\section{The mean free path under the bonding front}

A bonding front that advances between two wafers pushes gas ahead of it. With first-order slip at both walls, the front speed at fixed driving energy and fixed effective gap $H$ is
\begin{equation}
V=V_0\left(1+\frac{6\lambda_a}{H}\right),
\label{eq:uniform}
\end{equation}
where $V_0$ is the speed without slip and $\lambda_a$ is the mean free path at the chamber pressure $p_a$. At fixed temperature $\lambda_a$ varies as $1/p_a$ and the viscosity $\mu$ of a dilute gas does not depend on pressure. The speed in \eqref{eq:uniform} therefore levels off at $V_0$ for high pressure and rises on pumping down.

The assumption examined here is that one mean free path, the one at chamber pressure, holds along the whole gas film. The front moves the gas by means of an overpressure, and an overpressure shortens the mean free path.

\subsection*{Premises and conventions}

Let $x$ be the distance ahead of the front, measured along its direction of motion, and let $z$ run across the gap from $0$ to $H$. The film is a flat channel of height $H$ and length $L\gg H$. At $x=0$ the gap closes against the local pressure $p_f$; at $x=L$ the pressure is $p_a$. The lengths $H$ and $L$ are held fixed when the pressure changes. The gas is dilute and has the temperature $T$ of the wafers, its inertia is dropped, and no gas is left behind in the bonded area.

The driving energy $W$ is the energy released per unit bonded area of the pair, net of every sink other than the gas. It is independent of pressure. In steady motion the elastic energy carried along with the front does not change, so $W$ equals the work of closing the gap against the excess pressure:
\begin{equation}
W=H\,(p_f-p_a).
\label{eq:energy}
\end{equation}

The mean free path is defined through the viscosity,
\begin{equation}
\lambda(p)=\frac{b}{p},\qquad b=\mu\sqrt{\frac{\pi k_B T}{2m}},
\label{eq:lambda}
\end{equation}
with $m$ the molecular mass. The constant $b$ has the dimension of an energy per area. The walls reflect molecules diffusely, and the slip coefficient is set to one: the gas speed at a wall is $\lambda$ times the normal derivative of the speed there.

\subsection*{Where the assumption enters}

In the frame of the wafers the walls are at rest along $x$. With $G=-dp/dx$, the force balance $\mu\,\partial^2u/\partial z^2=-G$ and the slip conditions give
\begin{equation}
u(z)=\frac{G}{2\mu}\left[z(H-z)+\lambda H\right].
\label{eq:profile}
\end{equation}
Integration over the gap gives the volume flux per unit width,
\begin{equation}
q=\frac{GH^3}{12\mu}\left(1+\frac{6\lambda}{H}\right).
\label{eq:flux}
\end{equation}
This step is local. The $\lambda$ in it belongs to the pressure at the position $x$.

The second ingredient is conservation of mass. In the frame of the front the motion is steady, so the mass flux $\rho H(\bar u-V)$ is the same at every $x$, where $\rho$ is the gas density and $\bar u=q/H$. No gas enters the bonded area, so this flux is zero and
\begin{equation}
\bar u=V\qquad\text{at every }x.
\label{eq:plug}
\end{equation}
The density has cancelled. Compression of the gas thus leaves the mean velocity uniform, and it can affect the speed of the front through $\lambda$ alone. Equations \eqref{eq:flux} and \eqref{eq:plug} combine to
\begin{equation}
-\frac{dp}{dx}\left(1+\frac{6\lambda}{H}\right)=\frac{12\mu V}{H^2}.
\label{eq:local}
\end{equation}

Now the assumption comes in. If $\lambda$ is replaced by the constant $\lambda_a=b/p_a$, the pressure gradient is uniform and equals $(p_f-p_a)/L=W/(HL)$. Equation \eqref{eq:local} then yields
\begin{equation}
V=\frac{WH}{12\mu L}\left(1+\frac{6\lambda_a}{H}\right),\qquad V_0=\frac{WH}{12\mu L},
\label{eq:base}
\end{equation}
which is \eqref{eq:uniform}. The replacement is controlled by the ratio of overpressure to chamber pressure,
\begin{equation}
s=\frac{p_f-p_a}{p_a}=\frac{W}{Hp_a}.
\label{eq:s}
\end{equation}
Equation \eqref{eq:uniform} is the limit $s\to0$ at fixed $\lambda_a/H$.

The energy balance does not depend on this replacement. Friction inside the gas and at the two slipping walls dissipates
\begin{equation}
\int_0^H\mu\left(\frac{\partial u}{\partial z}\right)^2dz+\frac{2\mu\,u(0)^2}{\lambda}=Gq
\label{eq:diss}
\end{equation}
per unit channel area. With $q=VH$, integration over $x$ gives $VH(p_f-p_a)=VW$ for any pressure profile, in agreement with \eqref{eq:energy}.

\subsection*{Dropping the assumption}

With $\lambda=b/p$ kept local, \eqref{eq:local} becomes
\begin{equation}
-\left(1+\frac{6b}{Hp}\right)\frac{dp}{dx}=\frac{12\mu V}{H^2}.
\label{eq:ode}
\end{equation}
The variables separate. Integration from the front to the open end gives
\begin{equation}
p_f-p_a+\frac{6b}{H}\ln\frac{p_f}{p_a}=\frac{12\mu VL}{H^2}.
\label{eq:integrated}
\end{equation}
Division by $p_f-p_a=W/H$ turns the right-hand side into $V/V_0$, so that
\begin{equation}
\boxed{\;\frac{V}{V_0}=1+\frac{6b}{W}\ln\left(1+\frac{W}{Hp_a}\right)\;}
\label{eq:full}
\end{equation}
No expansion in $s$ has been made. In terms of the mean free path at chamber pressure,
\begin{equation}
\frac{V}{V_0}=1+\frac{6\lambda_a}{H}\,\frac{\ln(1+s)}{s}.
\label{eq:reduced}
\end{equation}
Since $\ln(1+s)<s$ for $s>0$, the overpressure lowers the slip contribution at every chamber pressure.

Expansion of the logarithm gives the first correction:
\begin{equation}
\frac{V}{V_0}=1+\frac{6\lambda_a}{H}-\frac{3\lambda_aW}{H^2p_a}+\dots
\label{eq:first}
\end{equation}
The new term is the slip term multiplied by $-s/2$. At fixed temperature it varies as $1/p_a^2$, whereas the slip term varies as $1/p_a$. For $s>0$ the inequalities
\begin{equation}
s-\frac{s^2}{2}<\ln(1+s)<s-\frac{s^2}{2}+\frac{s^3}{3}
\label{eq:bounds}
\end{equation}
hold, because all three expressions vanish at $s=0$ and their derivatives are in the same order. The remainder omitted in \eqref{eq:first} is therefore positive and smaller than $(6\lambda_a/H)\,s^2/3$.

The factor one half has a direct meaning. Equation \eqref{eq:reduced} can be written as $1+6\langle\lambda\rangle/H$, with the mean free path averaged over the pressure drop:
\begin{equation}
\langle\lambda\rangle=\frac{1}{p_f-p_a}\int_{p_a}^{p_f}\frac{b}{p}\,dp .
\label{eq:average}
\end{equation}
To first order in $s$ this average is the mean free path at the midpoint pressure $p_a+W/(2H)$. Use of that pressure in the slip factor gives the compact estimate
\begin{equation}
\frac{V}{V_0}\approx1+\frac{6b}{H\,[p_a+W/(2H)]}.
\label{eq:midpoint}
\end{equation}
It agrees with \eqref{eq:full} through the first correction. Because $1/p$ is a convex function, the average of $1/p$ exceeds the inverse of the average pressure, so \eqref{eq:midpoint} lies below \eqref{eq:full}.

\subsection*{A gap that varies along the film}

The logarithm survives when the flat channel is replaced by a prescribed gap profile $h(x)>0$ with small slope. Equation \eqref{eq:plug} still holds, and the closing work is
\begin{equation}
W=h(0)(p_f-p_a)+\int_0^L(p-p_a)\frac{dh}{dx}\,dx=-\int_0^Lh\,\frac{dp}{dx}\,dx,
\label{eq:workprofile}
\end{equation}
where the second form follows by partial integration with $p(L)=p_a$. The local law \eqref{eq:local}, with $H$ replaced by $h$, gives
\begin{equation}
W=12\mu V\int_0^L\frac{dx}{h+6b/p}.
\label{eq:wprofile}
\end{equation}
To first order in $b$ the integrand is $1/h-6b/(\hat p h^2)$, where $\hat p(x)$ is the pressure without slip. It obeys $-d\hat p/dx=12\mu V_0/h^2$, so
\begin{equation}
\int_0^L\frac{dx}{\hat p\,h^2}=\frac{1}{12\mu V_0}\ln\frac{\hat p(0)}{p_a}.
\label{eq:logprofile}
\end{equation}
With $W=12\mu V_0\int_0^L dx/h$ it follows, to first order in $b$, that
\begin{equation}
\frac{V}{V_0}=1+\frac{6b}{W}\ln\left(1+\frac{W}{Hp_a}\right),\qquad
H=\frac{\int_0^L dx/h}{\int_0^L dx/h^2}.
\label{eq:effgap}
\end{equation}
This identifies the effective gap that belongs in the slip factor. It is fixed by the profile and is independent of the chamber pressure.

\subsection*{Size of the correction for a wafer pair at 1 bar}

Consider a model of a silicon pair in air, with $H$ = 5 µm, $p_a$ = 100 kPa and $T$ = 300 K. The driving energy is assumed to be $W$ = 0.1 J/m$^2$. The air is represented by a model gas with an assumed viscosity of 1.8 × 10⁻⁵ Pa\,s and an assumed molecular mass of 29 amu. The numbers below are results of this model.

Equation \eqref{eq:lambda} gives $b$ = 6.62 mJ/m$^2$ and a mean free path at chamber pressure of 66.2 nm. The overpressure at the front is $W/H$ = 20 kPa, so $s$ = 0.200. The successive forms of the speed ratio are as follows.

\begin{itemize}
\item Uniform mean free path, \eqref{eq:uniform}: $V/V_0$ = 1.0794.
\item With the first correction, \eqref{eq:first}: $V/V_0$ = 1.0715.
\item With the midpoint pressure, \eqref{eq:midpoint}: $V/V_0$ = 1.0722.
\item With the full logarithm, \eqref{eq:full}: $V/V_0$ = 1.0724.
\end{itemize}

The first correction removes 10 per cent of the slip term. The full logarithm removes 8.84 per cent of it. Measured against the speed itself, the full change is a reduction by 0.650 per cent. The change in speed is smaller than the change in the slip term because the part $V_0$ is unaffected.

\subsection*{Consequences for pumping down}

The same model pair at lower chamber pressures, with $W$, $H$, $L$ and $T$ unchanged, gives the following speed ratios.

\begin{center}
\begin{tabular}{cccccc}
\hline
$p_a$ (kPa) & $\lambda_a/H$ & $s$ & uniform $\lambda$ & first correction & logarithm\\
\hline
100 & 0.0132 & 0.200 & 1.079 & 1.071 & 1.072\\
50 & 0.0265 & 0.400 & 1.159 & 1.127 & 1.134\\
20 & 0.0662 & 1 & 1.397 & 1.198 & 1.275\\
10 & 0.132 & 2 & 1.794 & 1.000 & 1.436\\
\hline
\end{tabular}
\end{center}

The truncated form \eqref{eq:first} contains the combination $s-s^2/2$. It reaches a maximum at $s=1$ and returns to zero at $s=2$. This turning point belongs to the truncation: the logarithm in \eqref{eq:full} increases with $s$ throughout. The speed therefore still rises on pumping down, but more slowly than $1/p_a$.

The plot below shows the three forms of $V/V_0$ against chamber pressure for the model gas, with $W$ = 0.1 J/m$^2$, $H$ = 5 µm and $T$ = 300 K held fixed. They lie close together at high pressure and separate on pumping down. The truncated form turns over at $p_a=W/H$ = 20 kPa, while the full logarithm keeps rising below the curve for uniform $\lambda$.

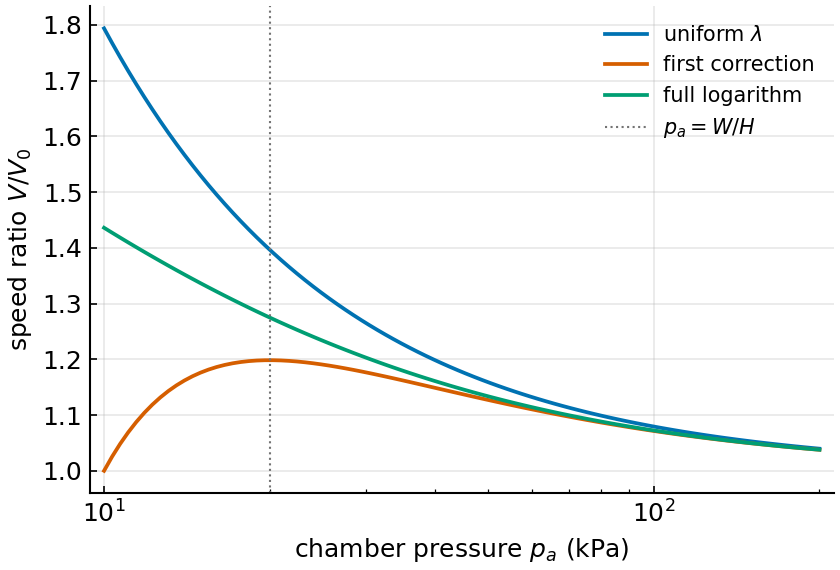

Differentiation of \eqref{eq:full} gives the sensitivity to chamber pressure,
\begin{equation}
-p_a\frac{d}{dp_a}\left(\frac{V}{V_0}\right)=\frac{6b}{H(p_a+W/H)}=\frac{6\lambda(p_f)}{H}.
\label{eq:sensitivity}
\end{equation}
The mean free path at the front, where the pressure is highest, sets this sensitivity. The uniform form gives $6\lambda_a/H$ instead, which is larger by the factor $1+s$. In the model pair at 100 kPa the two values are 0.0662 and 0.0794. To first order in $s$ the relative correction to the sensitivity is $-s$, twice the relative correction to the slip term.

For $p_a\ll W/H$ the sensitivity approaches $6b/W$, and the ratio $V/V_0$ grows by $(6b/W)\ln10$ for each decade of pressure. First-order slip at the open end also requires $\lambda_a\ll H$, which means $p_a\gg b/H$. Both conditions can be met when $b\ll W$. In the model $b/W$ = 0.0662, and the two limiting pressures are $b/H$ = 1.32 kPa and $W/H$ = 20 kPa.

The slip contribution falls to half its uniform value when $\ln(1+s)=s/2$. The positive root is $s$ = 2.51, which corresponds to $p_a$ = 7.96 kPa in the model pair. At that pressure $\lambda_a/H$ = 0.166, and the result rests on the premise of first-order slip at this ratio.

The overpressure also changes the dependence on driving energy. Multiplication of \eqref{eq:full} by $V_0$ gives
\begin{equation}
V=\frac{H}{12\mu L}\left[W+6b\ln\left(1+\frac{W}{Hp_a}\right)\right].
\label{eq:additive}
\end{equation}
At fixed $H$ and $L$ the uniform form is proportional to $W$. Equation \eqref{eq:additive} has the local exponent
\begin{equation}
\frac{d\ln V}{d\ln W}=\frac{1+(6\lambda_a/H)/(1+s)}{1+(6\lambda_a/H)\ln(1+s)/s}<1,
\label{eq:exponent}
\end{equation}
where the inequality follows from $\ln(1+s)>s/(1+s)$ for $s>0$. Its value for the model pair at 100 kPa is 0.9942. A larger driving energy raises the overpressure, shortens the mean free path under the front, and so gains less speed from slip than proportionality would give.